**Prediction.** Broaden the Gaussian charge in panel (b), changing nothing else. Its dark blue line will pivot downwards about the intercept at $L=\infty$, and at one particular width it will lie on the light blue line of the H$_2$ pair.

The required width can be read from the drawing. At $L=16$ bohr, compare how far the diamond and the light blue circle lie below the common intercept. The ratio of these drops is the factor by which the Gaussian's mean-square radius, $3/(2\mu^2)=1.5$ bohr$^2$ as drawn, must grow.

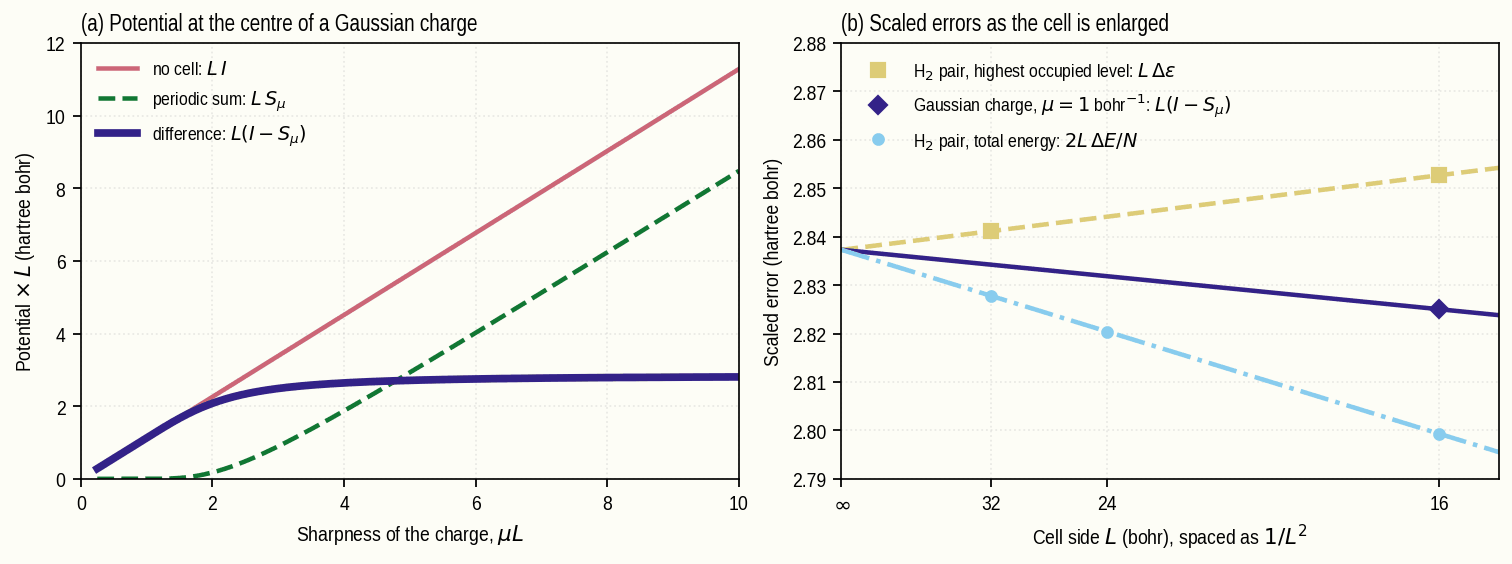

This works because omitting the zero-wavevector term changes $1/r$ near the origin by $-\alpha/L+2\pi r^2/(3L^3)$, with $\alpha$ the intercept. Each of the two lines therefore falls with slope $-\tfrac{2\pi}{3}\langle r^2\rangle$ against $1/L^2$. For the Gaussian, $r$ is the distance from its centre; for the molecules, it is the distance between an electron and its exchange hole.

The orbitals of the isolated pair give that distance without any cell. In small-basis Hartree–Fock, their gauge-invariant spread is $S=9.287$ bohr$^2$ for $N=4$ electrons, so $\langle r^2\rangle=2S/N=4.64$ bohr$^2$. The lines should thus merge at $\mu=\sqrt{1.5/4.64}\approx0.57$ bohr$^{-1}$. Their merging would equate second moments, not the shapes of the charge and the hole.